A determinant $\Phi=(N!)^{-1/2}\det[\psi_i(x_j)]$ of $N$ orthonormal spin orbitals, with $x=(\mathbf r,\sigma)$, has the one-particle density matrix and density
$$\gamma(x,x')=\sum_{i=1}^N\psi_i(x)\psi_i^*(x'),\qquad \rho(x)=\gamma(x,x).$$
With the normalisation
$$\Gamma^{(p)}(x_1..x_p;x_1'..x_p')=\binom Np\int\Phi(x_1..x_p,y)\,\Phi^*(x_1'..x_p',y)\,dy ,$$
where $y$ stands for the other $N-p$ coordinates, the result reads
$$\Gamma^{(p)}=\frac1{p!}D_p,\qquad D_p=\det[\gamma(x_i,x_j')]_{i,j=1}^p .$$
An integral over $x$ includes the sum over spin. The comments below take the steps one by one and then use them to read two orbital exponents out of data for the triplet 1s2s state of Li⁺.

### "The $p$-particle matrix is a determinant of $\gamma$"

**Start at $p=N$.** The product of two determinants is the determinant of the matrix product, so
$$\Phi(x_1..x_N)\Phi^*(x_1'..x_N')=\frac1{N!}\det\Big[\sum_i\psi_i(x_j)\psi_i^*(x_k')\Big]=\frac{D_N}{N!}.$$
Since $\binom NN=1$, this is the claim for $p=N$.

**Go down by one.** Set $x_p'=x_p$ in $D_p$, with $p\ge2$, and integrate over $x_p$. Sort the permutations in the determinant by what they do to $p$.

- Those that leave $p$ fixed contribute $\int\rho(x_p)\,dx_p=N$ times $D_{p-1}$.
- Those that send $j$ to $p$ and $p$ to $k$ contain $\gamma(x_j,x_p)\gamma(x_p,x_k')$. Orthonormality gives idempotency, $\int\gamma(x,y)\gamma(y,x')\,dy=\gamma(x,x')$, so this pair of factors becomes $\gamma(x_j,x_k')$. What remains is a permutation of $p-1$ labels with one cycle shortened by one, hence of opposite sign. Each such permutation arises $p-1$ times, once for every place $j$ at which $p$ can be inserted.

Together,
$$\int D_p\big|_{x_p'=x_p}dx_p=(N-p+1)\,D_{p-1}.$$
The definition of $\Gamma^{(p)}$ and the ratio of binomial coefficients give
$$\int\Gamma^{(p)}\big|_{x_p'=x_p}dx_p=\frac{N-p+1}{p}\,\Gamma^{(p-1)}.$$
Insert $\Gamma^{(p)}=D_p/p!$ and compare: $\Gamma^{(p-1)}=D_{p-1}/(p-1)!$. The claim descends from $p=N$ to $p=1$.

### "Hence the pair density"

A factor of 2 sits in this "hence". The diagonal of $\Gamma^{(2)}$ integrates to the number of pairs, $N(N-1)/2$. The pair density $P$ counts ordered pairs and integrates to $N(N-1)$, so
$$P(x_1,x_2)=2\,\Gamma^{(2)}(x_1,x_2;x_1,x_2)=\rho(x_1)\rho(x_2)-|\gamma(x_1,x_2)|^2 ,$$
where $\gamma(x_2,x_1)=\gamma(x_1,x_2)^*$ was used.

### "The exchange hole integrates to $-1$"

For $\rho(x_1)>0$, the density of the other electrons, given one at $x_1$, is
$$g(x_2|x_1)=\frac{P(x_1,x_2)}{\rho(x_1)}=\rho(x_2)+h(x_1,x_2),\qquad h=-\frac{|\gamma(x_1,x_2)|^2}{\rho(x_1)}.$$
Idempotency at equal outer arguments gives $\int|\gamma(x_1,x_2)|^2dx_2=\rho(x_1)$. Therefore
$$\int h\,dx_2=-1,\qquad \int g\,dx_2=N-1 .$$

An orbital rotation shows what the hole is. Define
$$w(x)=\frac{\gamma(x,x_1)}{\sqrt{\rho(x_1)}} .$$
This function lies in the occupied space and has norm 1, again by idempotency. A unitary rotation of the occupied orbitals leaves $\gamma$ unchanged, so $w$ may serve as one of them. Then $h(x_1,x)=-|w(x)|^2$: the hole removes one whole orbital from the density. The other $N-1$ rotated orbitals are orthogonal to $w$. They vanish at $x_1$, because $\int\gamma(x_1,y)f(y)\,dy=f(x_1)$ for every occupied $f$, while the left side is $\sqrt{\rho(x_1)}\int w^*f\,dy=0$.

### "The triplet state": which component?

With $M_S=1$ both electrons have spin $\alpha$ and the state is one determinant. All functions can then be taken at spin $\alpha$, and $x$ is replaced by $\mathbf r$.

The $M_S=0$ component has the same antisymmetric spatial function but the spin function $(\alpha\beta+\beta\alpha)/\sqrt2$. Its density matrix is half the spatial $\gamma$ times the unit matrix in spin. Squaring gives half of this matrix instead of the matrix itself. The expression $-|\gamma|^2/\rho$ would then integrate to $-1/2$, so the determinant formula must not be applied to that component.

### "1s and 2s": a model and a problem

Lengths are in Bohr radii, exponents in their inverse and densities in their inverse cube. The occupied space is assumed to be spanned by the normalised real functions
$$u=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad v=\sqrt{\frac{b^5}{3\pi}}\,r\,e^{-br},\qquad a>b>0 .$$
Their overlap is
$$S=4\pi\sqrt{\frac{a^3b^5}{3\pi^2}}\;\frac{3!}{(a+b)^4}=\frac{8\sqrt3\,a^{3/2}b^{5/2}}{(a+b)^4}.$$
Taking $u$ as 1s, the orthogonal partner $(v-Su)/\sqrt{1-S^2}$ has one radial node, since $r\,e^{(a-b)r}$ rises from 0 without bound and crosses the required constant once. This is the 2s orbital.

**Problem.** The following values, made for this exercise and rounded as data are, stand for the output of a calculation on the $M_S=1$ state. One electron is at the nucleus, and $g(r)$ is the density of the other at distance $r$.

| quantity | value |
|---|---|
| $g_1=g(r_1)$ at $r_1=$ 1.0 | 0.0189 |
| $g_2=g(r_2)$ at $r_2=$ 3.0 | 0.00210 |
| total density $\rho_0$ at the nucleus | 9.60 |

Each value has a relative standard uncertainty $\varepsilon=$ 0.005, and the three errors are independent. Find $a$ and $b$ with their uncertainties, and test the sum rule.

### "Given one electron at the nucleus"

No two-electron integral is needed. The function $v$ vanishes at the nucleus, so the rotated pair is $v$ and
$$w=\frac{u-Sv}{\sqrt{1-S^2}} .$$
With $\rho=w^2+v^2$ and $h(0,r)=-w(r)^2$,
$$g(r)=v(r)^2=\frac{b^5}{3\pi}\,r^2e^{-2br},\qquad \rho_0=w(0)^2=\frac{a^3}{\pi(1-S^2)} .$$
The conditional density depends on $b$ alone, and $\rho_0$ then supplies $a$.

**The exponent $b$.** To keep the sum rule free for a test, write $g=A\,r^2e^{-2br}$ with $A$ unknown. The ratio of the two values removes $A$:
$$b=\frac{1}{2(r_2-r_1)}\ln\frac{g_1r_2^2}{g_2r_1^2} .$$
The data give $b=$ 1.0986.

**The exponent $a$.** With $b$ known, solve the equation for $\rho_0$. To see that its solution is unique for $a>b$, use
$$\frac1{\rho_0}=\pi\left[\frac1{a^3}-\frac{3\cdot2^6\,b^5}{(a+b)^8}\right],\qquad
\frac{\partial}{\partial a}\frac1{\rho_0}=-3\pi\left[\frac1{a^4}-\frac{2^9b^5}{(a+b)^9}\right].$$
From $(a+b)^2\ge4ab$ and $a+b>2b$ follows $(a+b)^9>2^9a^4b^5$. The last bracket is positive, so $\rho_0$ rises with $a$. It starts from $4b^3/\pi$ at $a=b$ and grows without bound. The given $\rho_0$ exceeds this starting value, 1.69, and there is one root: $a=$ 3.001.

### "With their uncertainties"

Let $e_1,e_2,e_0$ be the relative errors of $g_1,g_2,\rho_0$, kept to first order. The logarithm gives
$$\delta b=\frac{e_1-e_2}{2(r_2-r_1)},\qquad \sigma_b=\frac{\varepsilon}{\sqrt2\,(r_2-r_1)} .$$
A scale error common to $g_1$ and $g_2$ cancels in $b$.

For $a$, differentiate $\ln\rho_0=3\ln a-\ln\pi-\ln(1-S^2)$. With $t=S^2/(1-S^2)$,
$$e_0=\kappa\,\frac{\delta a}{a}+\lambda\,\frac{\delta b}{b},\qquad
\kappa=3+t\left(3-\frac{8a}{a+b}\right),\quad \lambda=t\left(5-\frac{8b}{a+b}\right).$$
The sum $\kappa+\lambda=3$ checks the algebra: if both exponents are scaled by a factor, a density scales with its cube. Since $e_0$ is independent of $\delta b$,
$$\sigma_a=\frac a\kappa\sqrt{\varepsilon^2+\lambda^2\frac{\sigma_b^2}{b^2}},\qquad \operatorname{cov}(a,b)=-\frac{\lambda a}{\kappa b}\,\sigma_b^2 .$$
Here $\kappa=$ 2.67 and $\lambda=$ 0.332. The term from $b$ under the root, $\lambda\sigma_b/b$, is less than a fifth of $\varepsilon$, so the uncertainty of $a$ comes mainly from $\rho_0$. The positive $\lambda$ makes the errors of $a$ and $b$ anticorrelated.

| parameter | inferred value | standard uncertainty |
|---|---|---|
| $a$ | 3.001 | 0.006 |
| $b$ | 1.0986 | 0.0018 |

### "Test the sum rule"

The amplitude has not been used. It follows from the first value as $A=g_1e^{2br_1}/r_1^2$, and the integral of the conditional density is
$$Q=4\pi A\int_0^\infty r^4e^{-2br}\,dr=4\pi A\,\frac{4!}{(2b)^5}=\frac{3\pi A}{b^5}.$$
The error of $b$ enters twice, through the amplitude and through the integral:
$$\frac{\delta Q}{Q}=e_1+\left(2r_1-\frac5b\right)\delta b=(1+c)\,e_1-c\,e_2,\qquad c=\frac{2r_1-5/b}{2(r_2-r_1)} .$$
Hence $\sigma_Q=Q\,\varepsilon\sqrt{(1+c)^2+c^2}$. Treating $\sigma_b$ and the error of $g_1$ as independent would be wrong, because $e_1$ occurs in both. The coefficients of $e_1$ and $e_2$ add up to 1, so a common scale error, invisible in $b$, appears at full size in $Q$.

The data give $Q=$ 1.0017 with standard uncertainty 0.0037. The required value $N-1=1$ lies within one standard uncertainty. Subtracting $\int\rho\,d\mathbf r=N=2$ gives the integral of the exchange hole, -0.9983, with the same uncertainty, in agreement with $-1$.

### "What has been inferred"

The exponents belong to the assumed two-function model. Within it they fix the entire hole around an electron at the nucleus:
$$h(0,r)=-\frac{[u(r)-S\,v(r)]^2}{1-S^2},\qquad S^2=\text{ }$$
0.104. At $r=0$ the hole equals $-\rho_0$ and cancels the density there, as $g(0)=0$ requires for two electrons of equal spin.

The radial density, $4\pi r^2$ times $\rho(r)$, $g(r)$ or $h(0,r)$, is plotted against the distance from the nucleus for the inferred exponents $a=$ 3.001 and $b=$ 1.0986, with the two given values of $g$ as points. The hole takes away the inner peak of the total density and leaves the outer one, which belongs to the other electron. Farther out the hole is shallow, and $g$ runs just below $\rho$.

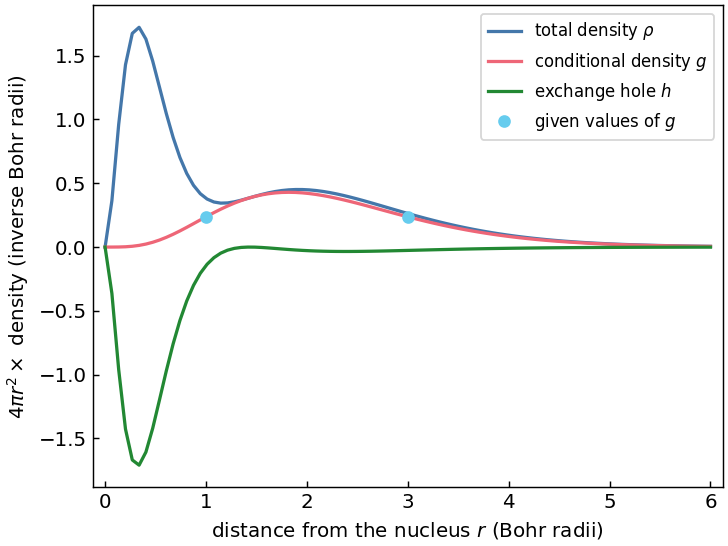

